The tensor identity and the σ, π and δ representations of an orbit

1. Premises and conventions

Let G be a finite point group of order |G|, with identity E. Each element g acts on position vectors r through a real orthogonal 3×3 matrix R(g), so that the origin stays fixed. Operations are active: g carries a vector u into R(g)u and a function f(r) into f(R(g)⁻¹r). An operation is proper if det R(g) = +1 and improper if det R(g) = −1. Spin is not included, and the vector product is written a ∧ b.

Representations are finite-dimensional and taken over the complex numbers. The matrix of g in a representation Γ is Γ(g), and its trace is the character χ[Γ](g); the character of a labelled representation Γ_α is shortened to χ_α. Between representations, = means equivalence, + the direct sum and × the tensor product. Characters add in a direct sum and multiply in a tensor product. A difference of representations stands for the difference of their characters, so an equation with minus signs asserts the equivalence obtained by moving the subtracted terms to the other side.

We use two theorems on finite groups. Representations with equal characters are equivalent. By the orthogonality of characters, an irreducible representation Γ_α occurs in Γ with the multiplicity

a_α(Γ) = (1/|G|) Σ_g χ_α(g)* χ[Γ](g).   (1)

Choose a point r₁. The operations that leave it fixed form its site group H, and the distinct points R(g)r₁ form its orbit. Two operations g and g′ send r₁ to the same point precisely when g⁻¹g′ lies in H. The points of the orbit therefore correspond to the left cosets of H, and their number is N = |G|/|H|. For each site rᵢ choose one operation gᵢ that carries r₁ to rᵢ, with g₁ = E. If g carries site i to site j, then gⱼ⁻¹ggᵢ takes r₁ to rᵢ, on to rⱼ and back to r₁. Hence

g gᵢ = gⱼ h,   with h = gⱼ⁻¹ggᵢ in H.   (2)

Both j and h are determined by g and i. A representation Γ of G, evaluated on the elements of H, is a representation of H; it is called the subduced or restricted representation, Res Γ.

2. The induced representation

Let site 1 carry a q-dimensional space V of objects, such as orbitals centred on it or displacements of its atom, which transform among themselves under H according to a representation γ. For v in V, let |i, v⟩ denote the copy of v that gᵢ produces on site i. We take the spaces on different sites to be linearly independent, so that together they span Nq dimensions; they need not be orthogonal. By (2), applying gᵢ and then g to v is the same as applying h and then gⱼ. Thus

g|i, v⟩ = |j, γ(h)v⟩.   (3)

This rule defines a representation of G for any γ. Indeed, if a second operation g′ carries site j to site p, with g′gⱼ = gₚh′, then (g′g)gᵢ = gₚ(h′h). Applying (3) twice gives |p, γ(h′)γ(h)v⟩, and applying it once to g′g gives |p, γ(h′h)v⟩, which is the same vector. The representation (3) is the induced representation, Ind γ.

Its matrix consists of q×q blocks, and block column i has one nonzero block, γ(h), in block row j. That block lies on the diagonal when j = i, so the trace is a sum over the sites that g leaves in place:

χ[Ind γ](g) = Σ_(i fixed by g) χ[γ](gᵢ⁻¹ggᵢ).   (4)

Another choice of gᵢ differs from the first by a right factor in H. It replaces the argument of χ[γ] by a conjugate within H and leaves (4) unchanged, so Ind γ is independent of the choice. Since (4) is linear in the character of γ, induction is additive:

Ind(γ + γ′) = Ind γ + Ind γ′.   (5)

For the totally symmetric representation γ₀ of H, rule (3) permutes the sites and does nothing else. This permutation representation is the σ representation of the orbit:

Γ_σ = Ind γ₀,   χ_σ(g) = number of sites fixed by g.   (6)

To reduce an induced representation, insert (4) into (1) and sum over g before summing over i. The operations that fix site i are gᵢhgᵢ⁻¹, with h running through H, and χ_α has the same value on gᵢhgᵢ⁻¹ as on h. Each of the N sites therefore gives the same sum. With N/|G| = 1/|H| we obtain the Frobenius reciprocity theorem,

a_α(Ind γ) = (1/|H|) Σ_(h in H) χ_α(h)* χ[γ](h).   (7)

3. The tensor identity

Let γ be any representation of H, on a space V, and Γ any representation of the whole group G, on a space W. The tensor identity states that

Ind(γ × Res Γ) = (Ind γ) × Γ.   (8)

We prove it by constructing the equivalence. The space on the left is spanned by vectors |i, v⊗w⟩, with v in V and w in W, and by (3)

g|i, v⊗w⟩ = |j, γ(h)v ⊗ Γ(h)w⟩.   (9)

The space on the right is spanned by vectors |i, v⟩⊗w, and g acts on each factor separately:

g(|i, v⟩⊗w) = |j, γ(h)v⟩ ⊗ Γ(g)w.   (10)

The two actions differ in that w is transformed by the site operation h in (9) and by the full operation g in (10). Define a linear map from the first space to the second by

T|i, v⊗w⟩ = |i, v⟩ ⊗ Γ(gᵢ)w.   (11)

The definition uses the premise that Γ represents all of G, since gᵢ lies outside H for i ≠ 1. The map is invertible, because on each site it is undone by Γ(gᵢ)⁻¹. Acting first with g according to (9) and then with T gives

T g|i, v⊗w⟩ = |j, γ(h)v⟩ ⊗ Γ(gⱼ)Γ(h)w = |j, γ(h)v⟩ ⊗ Γ(gⱼh)w.

Acting first with T and then with g according to (10) gives

g T|i, v⊗w⟩ = |j, γ(h)v⟩ ⊗ Γ(g)Γ(gᵢ)w = |j, γ(h)v⟩ ⊗ Γ(ggᵢ)w.

By (2) the two results are equal. Hence Tg = gT for every g, which proves (8).

Setting γ = γ₀ in (8) and using (6) gives the form needed below:

Ind(Res Γ) = Γ_σ × Γ.   (12)

Thus, whenever the objects on one site transform like the restriction of a representation of G, the objects on the whole orbit transform like the product of that representation with Γ_σ.

Let Γ_xyz be the vector representation, whose matrices are the R(g). An element h of H leaves the atom on site 1 in place and turns its displacement u into R(h)u, so these displacements carry Res Γ_xyz. By (12), the 3N displacements of the orbit carry

Γ_3N = Γ_σ × Γ_xyz.   (13)

In this case T has a direct meaning. The vector |i, w⟩ is the displacement of atom i that has components w in the axes carried to that site by gᵢ, and R(gᵢ)w lists the components of the same displacement in the common axes.

4. The σ, π and δ types on one site

From here on we add the premise r₁ ≠ 0. Every site then has a radial unit vector nᵢ = rᵢ/|rᵢ|. Take right-handed axes ξ, η, ζ with ζ along n₁. An element of H fixes n₁ and, being orthogonal, acts on the ξη plane as an orthogonal 2×2 matrix. It is therefore either a rotation through an angle φ about the radius or a reflection in a plane that contains the radius and makes an angle β with the ξ axis. In other words, H is a subgroup of the group C∞v of the radial axis.

Write ξ = ρ cos ψ and η = ρ sin ψ, and for λ = 1, 2 consider the pair of functions

C_λ = ρ^λ cos λψ,   S_λ = ρ^λ sin λψ.

The rotation replaces ψ by ψ − φ, and the reflection replaces ψ by 2β − ψ. The addition theorems give, for the rotation,

C_λ → C_λ cos λφ + S_λ sin λφ,
S_λ → −C_λ sin λφ + S_λ cos λφ,   (14)

and for the reflection

C_λ → C_λ cos 2λβ + S_λ sin 2λβ,
S_λ → C_λ sin 2λβ − S_λ cos 2λβ.   (15)

Each pair thus carries a two-dimensional representation γ_λ of H, which may be reducible. The diagonal coefficients give its character:

χ[γ_λ] = 2 cos λφ for a rotation,   χ[γ_λ] = 0 for a reflection.   (16)

An object that is invariant under C∞v is of σ type, a pair that transforms like (C₁, S₁) is of π type, and a pair that transforms like (C₂, S₂) is of δ type. The π and δ representations of the orbit are defined by

Γ_π = Ind γ₁,   Γ_δ = Ind γ₂,   (17)

and each has dimension 2N.

The linear functions of position carry Γ_xyz, because g turns a·r into (R(g)a)·r. Among them ζ is invariant under H, and (ξ, η) is the pair (C₁, S₁). Hence

Res Γ_xyz = γ₀ + γ₁.   (18)

For displacements, the two terms are the radial direction and the tangent plane.

Let Γ_d be the representation of G on the five homogeneous quadratic polynomials that satisfy Laplace's equation; this space is invariant because orthogonal transformations preserve both the degree and the Laplacian. In the local axes it has the basis

2ζ² − ξ² − η²;   (ζξ, ζη);   (ξ² − η², 2ξη).

The first function is invariant under H. The next two are the invariant ζ times (C₁, S₁), and the last two are (C₂, S₂). Hence

Res Γ_d = γ₀ + γ₁ + γ₂.   (19)

A p or d orbital on site 1 is a linear or quadratic polynomial of this kind in r − r₁, multiplied by a function of |r − r₁|. Since h fixes r₁, we have R(h)⁻¹r − r₁ = R(h)⁻¹(r − r₁). These orbitals therefore transform under H like the polynomials, and (18) and (19) apply to them.

5. The π and δ representations as products

Induce both sides of (18) and (19). The tensor identity in the form (12) evaluates the left sides, and additivity (5) with the definitions (6) and (17) evaluates the right sides:

Γ_σ × Γ_xyz = Γ_σ + Γ_π,
Γ_σ × Γ_d = Γ_σ + Γ_π + Γ_δ.   (20)

The first line describes the 3N displacements or p orbitals of the orbit, and the second its 5N d orbitals. Subtracting Γ_σ from the first line, and the first line from the second, gives

Γ_π = Γ_σ × Γ_xyz − Γ_σ,   (21)

Γ_δ = Γ_σ × (Γ_d − Γ_xyz).   (22)

By (17) both right sides are equivalent to true representations, so no negative multiplicity remains after the products are reduced.

The characters follow from (4) and (16). Conjugation preserves the determinant and the angle of rotation, so all sites fixed by g contribute equally. For a proper rotation through φ, including the identity with φ = 0,

χ_π = 2χ_σ cos φ,   χ_δ = 2χ_σ cos 2φ.   (23)

An improper operation either fixes no site, in which case the sum (4) is empty, or is a reflection, in which case each term vanishes. Thus χ_π = χ_δ = 0 for every improper operation.

6. Multiplication by the pseudoscalar

The pseudoscalar representation is the one-dimensional representation Γ_ε(g) = det R(g). On H it equals +1 for rotations and −1 for reflections. Multiplying (16) by these values changes nothing, since the character vanishes wherever the sign is negative. Therefore γ_λ × Res Γ_ε = γ_λ, and the tensor identity (8) gives

(Ind γ_λ) × Γ_ε = Ind(γ_λ × Res Γ_ε) = Ind γ_λ.

For λ = 1 and 2 this reads

Γ_π × Γ_ε = Γ_π,   Γ_δ × Γ_ε = Γ_δ.   (24)

If Γ_α is irreducible, so is its partner Γ_α × Γ_ε, because multiplying matrices by ±1 leaves their invariant subspaces unchanged. In (1), passing to the partner inserts a factor χ_ε, which by (24) is absorbed by χ_π or χ_δ. Partners therefore occur equally often in Γ_π, and equally often in Γ_δ. If G contains the inversion, whose determinant is −1, partners have opposite parity, and each of Γ_π and Γ_δ has N even and N odd dimensions. For Γ_σ the corresponding invariance requires χ_σ to vanish on all improper operations, which happens precisely when H contains no reflection.

The partner of a given combination can be constructed. Let K act on one pair by C_λ → S_λ and S_λ → −C_λ. It commutes with (14) and anticommutes with (15), so γ_λ(h)K = det R(h) Kγ_λ(h). Define the invertible map

J|i, v⟩ = det R(gᵢ) |i, Kv⟩.

Taking determinants in (2), where every factor is ±1, gives det R(gᵢ) det R(h) = det R(g) det R(gⱼ). With (3) it follows that

gJ|i, v⟩ = det R(gᵢ) det R(h) |j, Kγ_λ(h)v⟩ = det R(g) Jg|i, v⟩.   (25)

Hence J turns a set that transforms as Γ_α into one that transforms as Γ_α × Γ_ε. For a tangential displacement of site 1, Kv = n₁ ∧ v. The rule R(a ∧ b) = (det R)(Ra ∧ Rb) for orthogonal matrices then shows that J acts on every site as

uᵢ → nᵢ ∧ uᵢ,   (26)

a quarter turn of each displacement about its outward radius.

7. A shell with a central atom

For a cluster made of several orbits the representations add, since no operation mixes different orbits. An atom at the origin is an orbit with N = 1 and H = G. Equation (13) holds for it and gives Γ_xyz, while (21), (22) and (24) were derived for orbits with r₁ ≠ 0.

Consider one shell with a central atom, the atoms not all on one line. The rigid translations span Γ_xyz. The rigid rotations, uᵢ = θ ∧ rᵢ with θ a small rotation vector, span Γ_xyz × Γ_ε by the rule for vector products just used. Removing both from the total Γ_σ + Γ_π + Γ_xyz leaves the vibrations:

Γ_vib = Γ_σ + Γ_π − Γ_xyz × Γ_ε.   (27)

8. Illustration: the cuboctahedral shell

Assume for a 13-atom cluster such as Al₁₃ or Pt₁₃ the geometry of a centred cuboctahedron. In units that make the shell radius √2, the shell sites are (±1, ±1, 0), (±1, 0, ±1) and (0, ±1, ±1). The group is O_h, whose 48 operations permute x, y, z and change their signs. The site r₁ = (1, 1, 0) is fixed by four of them: E, the twofold rotation C₂′ that sends (x, y, z) to (y, x, −z), the reflection σ_h that reverses z, and the reflection σ_d that exchanges x and y. Thus H = C₂v and N = 48/4 = 12.

An operation that fixes a site is conjugate to an element of H, so χ_σ vanishes outside these four classes. A C₂′ axis passes through two sites, a σ_h plane contains four, and a σ_d plane contains two. Equations (16), (18) and (19) give χ_xyz and χ_d, and (13), (21) and (22) then give the last three rows below.

class    |  E | C₂′ | σ_h | σ_d
elements |  1 |   6 |   3 |   6
χ_σ      | 12 |   2 |   4 |   2
χ_xyz    |  3 |  −1 |   1 |   1
χ_d      |  5 |   1 |   1 |   1
χ_3N     | 36 |  −2 |   4 |   2
χ_π      | 24 |  −4 |   0 |   0
χ_δ      | 24 |   4 |   0 |   0

The characters of O_h are real, and (1) reduces to

a_α(Γ_σ) = [χ_α(E) + χ_α(C₂′) + χ_α(σ_h) + χ_α(σ_d)]/4,
a_α(Γ_π) = [χ_α(E) − χ_α(C₂′)]/2,
a_α(Γ_δ) = [χ_α(E) + χ_α(C₂′)]/2.

The reciprocity formula (7) gives the same three expressions from the site characters (1, 1, 1, 1), (2, −2, 0, 0) and (2, 2, 0, 0). The next table lists the four required columns of the character table of O_h, which fix our labels, and the resulting multiplicities.

Γ_α | E | C₂′ | σ_h | σ_d | in Γ_σ | in Γ_π | in Γ_δ
A1g | 1 |   1 |   1 |   1 |      1 |      0 |      1
A2g | 1 |  −1 |   1 |  −1 |      0 |      1 |      0
Eg  | 2 |   0 |   2 |   0 |      1 |      1 |      1
T1g | 3 |  −1 |  −1 |  −1 |      0 |      2 |      1
T2g | 3 |   1 |  −1 |   1 |      1 |      1 |      2
A1u | 1 |   1 |  −1 |  −1 |      0 |      0 |      1
A2u | 1 |  −1 |  −1 |   1 |      0 |      1 |      0
Eu  | 2 |   0 |  −2 |   0 |      0 |      1 |      1
T1u | 3 |  −1 |   1 |   1 |      1 |      2 |      1
T2u | 3 |   1 |   1 |  −1 |      1 |      1 |      2

Here Γ_xyz = T1u, Γ_d = Eg + T2g and Γ_ε = A1u. Multiplication by A1u exchanges the labels g and u, and the π and δ columns are unchanged by this exchange, as (24) requires. By (20) the 60 d orbitals of the shell span the sum of the last three columns. Their single A1u combination is therefore of pure δ type, and their A2g and A2u combinations are of pure π type. For the 13 atoms, (27) gives the 33 vibrations

Γ_vib = A1g + A2g + 2Eg + T1g + 2T2g + A2u + Eu + 3T1u + 2T2u.

To obtain frequencies, take a model of Al₁₃ in which every atom has the mass M = 26.98 amu. Identical unstressed springs, of assumed stiffness k = 20 N/m, lie along the 12 radii and the 24 edges. To first order the extension s of a spring is the difference of the displacements of its ends, projected on its direction, and the harmonic energy is (k/2) Σ s².

The force-constant matrix commutes with every operation of O_h and so maps each symmetry species into itself. The one-dimensional species A1g, A2g and A2u each occur once among the 39 displacements. Their patterns are therefore normal modes, and the central atom, whose displacements span T1u, is at rest in them. Equating the maximum kinetic and potential energies gives the angular frequency:

ω² = (k/M) (Σ s²)/(Σ |uᵢ|²).   (28)

The A1g pattern is radial, uᵢ = nᵢ. The function xyz goes into ± itself under O_h, with the signs of A2u, so its gradient (yz, zx, xy) evaluated at the sites is the A2u pattern. It is tangential, because its scalar product with r is 3xyz, which vanishes at every site. The quarter turn (26) converts it into the partner A2g pattern,

u = (x(y² − z²), y(z² − x²), z(x² − y²))/√2.

All three patterns have |uᵢ| = 1 on the shell, so the denominator of (28) is 12. The edge midpoints are the signed permutations of (1, 1/2, 1/2) and form one orbit. Since each pattern goes into ± itself, s² is the same on all edges. For the edge from (1, 0, 1) to (1, 1, 0), with direction (0, 1, −1)/√2, and for a radial spring, where s = nᵢ·uᵢ, we find:

mode | u at (1, 1, 0) | u at (1, 0, 1) | edge s | radial s | Σ s²
A1g  | (1, 1, 0)/√2   | (1, 0, 1)/√2   |      1 |        1 |   36
A2u  | (0, 0, 1)      | (0, 1, 0)      |    −√2 |        0 |   48
A2g  | (1, −1, 0)/√2  | (−1, 0, 1)/√2  |      0 |        0 |    0

Equation (28) gives ω² = 3k/M for A1g, 4k/M for A2u and 0 for A2g. With c the speed of light, the model's wavenumbers ω/(2πc) are 194 cm⁻¹ for the σ-type breathing mode A1g and 224 cm⁻¹ for the π-type mode A2u. The partner A2g stretches no spring to first order and has zero harmonic frequency in the model. The pseudoscalar relation (24) thus makes A2u and A2g occur equally often, and (26) converts one pattern into the other, while their frequencies differ.

Which springs set these frequencies? The plot shows the three wavenumbers when the radial springs have their own stiffness k_r, with k = 20 N/m on the edges and M = 26.98 amu held fixed, so that the tabulated extensions give ω² = (2k + k_r)/M for A1g. The σ-type breathing mode rises with k_r and crosses A2u at k_r = 2k, while the π-type partners stretch no radial spring and stay at 224 cm⁻¹ (A2u) and at zero (A2g).

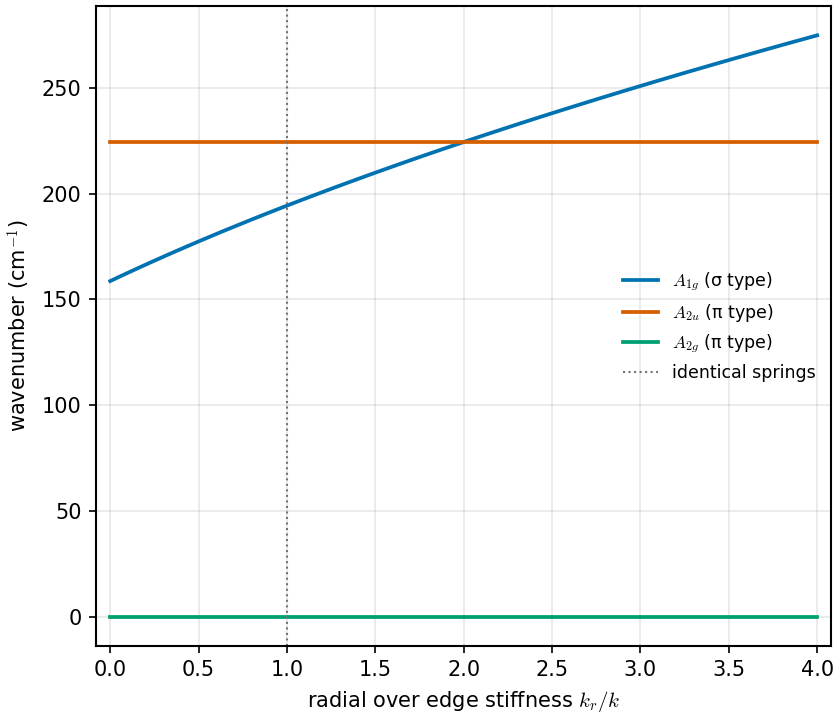

